**Problem.** A self-interaction-corrected density-functional calculation has converged with real orbitals. Its energy gradient towards complex orbitals is zero by symmetry, so a search for a lower complex solution needs a deliberate push. You plan to mix two same-spin 2p orbitals into $\psi_1$, as written in the figure, together with its orthogonal partner.

The starting pair must lie at least 20 mRy below the real pair. The phase $\alpha$ can be set in steps of 5° and should be as small as possible. The mixing angle $t$ is aimed at 45° but may miss by up to 12° either way. Which $\alpha$ do you set?

The data sheet comes from a model: a bare pair of Slater orbitals, with Hartree and local-spin-density exchange terms only. The curves carry letters instead of phases.

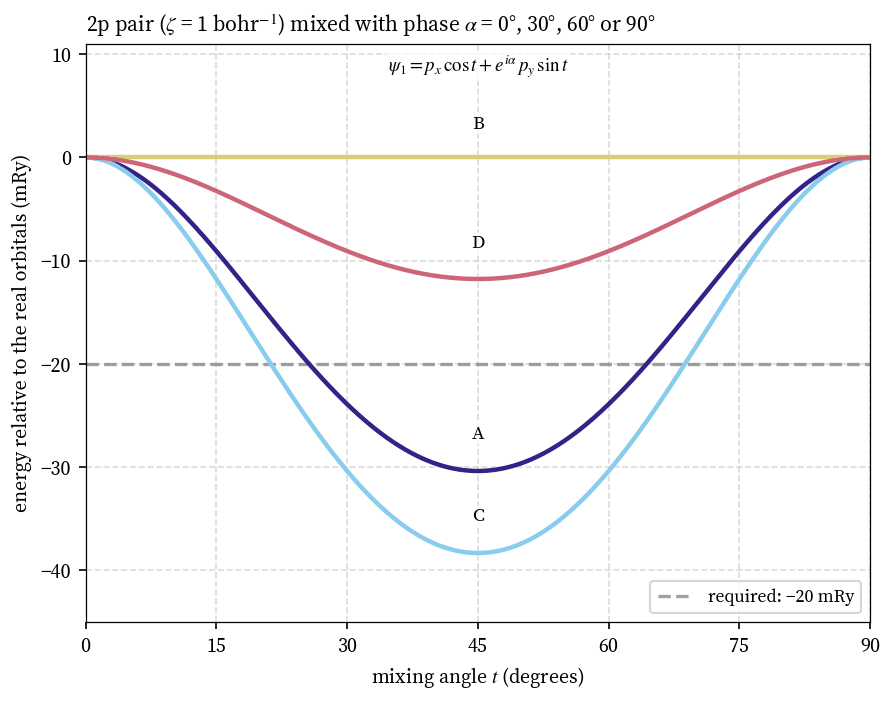

**Step 1: Assign the phases.** With $\alpha=0$, the mixture is just a p orbital turned in the plane, which costs and gains nothing. That is the flat line B.

For any other phase, look at the density of $\psi_1$. Along its own principal axes in the plane it is a weighted sum of two p densities, with weights $(1+p)/2$ and $(1-p)/2$, where

$$p^2 = 1-\sin^2 2t\,\sin^2\alpha .$$

The partner has the same two weights, exchanged. The total density stays fixed, so only the self-interaction correction changes, and it depends on $p$ alone. Evening out the weights reduces both the Hartree self-repulsion and the size of the self-exchange. These act on the corrected energy in opposite directions, and in this model exchange wins. A larger phase therefore gives a deeper curve: D is 30°, A is 60° and C is 90°.

**Step 2: Turn one curve into a chart for every phase.** The specification probably falls between D, which never reaches the dashed line, and A, which passes it with room to spare. No curve is drawn there, but none is needed. The energy depends only on the product

$$q=\sin 2t\,\sin\alpha ,$$

so $2t$ and $\alpha$ can trade places. A phase $\alpha$ used at $t=45^\circ$ gives the same energy as the phase 90° used at $t=\alpha/2$. In other words, **the left half of C, read at $t=\alpha/2$, gives the lowest point of the curve for any phase $\alpha$.**

Test this on the sheet. Go to C at $t=30^\circ$ and move horizontally to the bottom of A. Then do the same from C at 15° to the bottom of D. The heights should match in both cases.

**Step 3: Read the threshold.** On its way down, C crosses the dashed line at $t\approx21^\circ$. With perfect aim, the smallest sufficient phase would be twice that, about 42°, and the 45° setting would do. The crossing also fixes the product that any successful setting must reach:

$$q_{\min}\approx\sin 42^\circ\approx0.67 .$$

**Step 4: Pay for the tolerance.** The worst cases are $t=33^\circ$ and $t=57^\circ$, which are equivalent because $\sin66^\circ=\sin114^\circ\approx0.914$. The phase must satisfy

$$\sin\alpha\ \ge\ \frac{0.67}{0.914}\approx0.73,\qquad \alpha\gtrsim47^\circ .$$

The next available step is **$\alpha=50^\circ$**.

**Step 5: Check the choice on the sheet.** At the edge of the tolerance, 50° gives $q=0.766\times0.914\approx0.70$. Curve C has this product where $\sin2t=0.70$, at $t\approx22^\circ$. There it has just passed below the dashed line, so the setting meets the specification with a small margin. The uncertainty in reading the crossing, about half a degree, does not change the choice.

**The same sheet for another orbital size.** The curves are for an orbital exponent $\zeta=1$ bohr⁻¹, and in this model every energy is proportional to $\zeta$. For another exponent, keep the curves and move the requirement to $-20/\zeta$ mRy, with $\zeta$ in bohr⁻¹. More diffuse orbitals push the line down, and the crossing with C moves right, towards larger phases. The limit comes when even 90° only just succeeds at the edge of the tolerance, that is, when the line meets C at $t=33^\circ$. Read the depth there, about 33 mRy, and divide 20 by it: the smallest usable $\zeta$ is about 0.6 bohr⁻¹.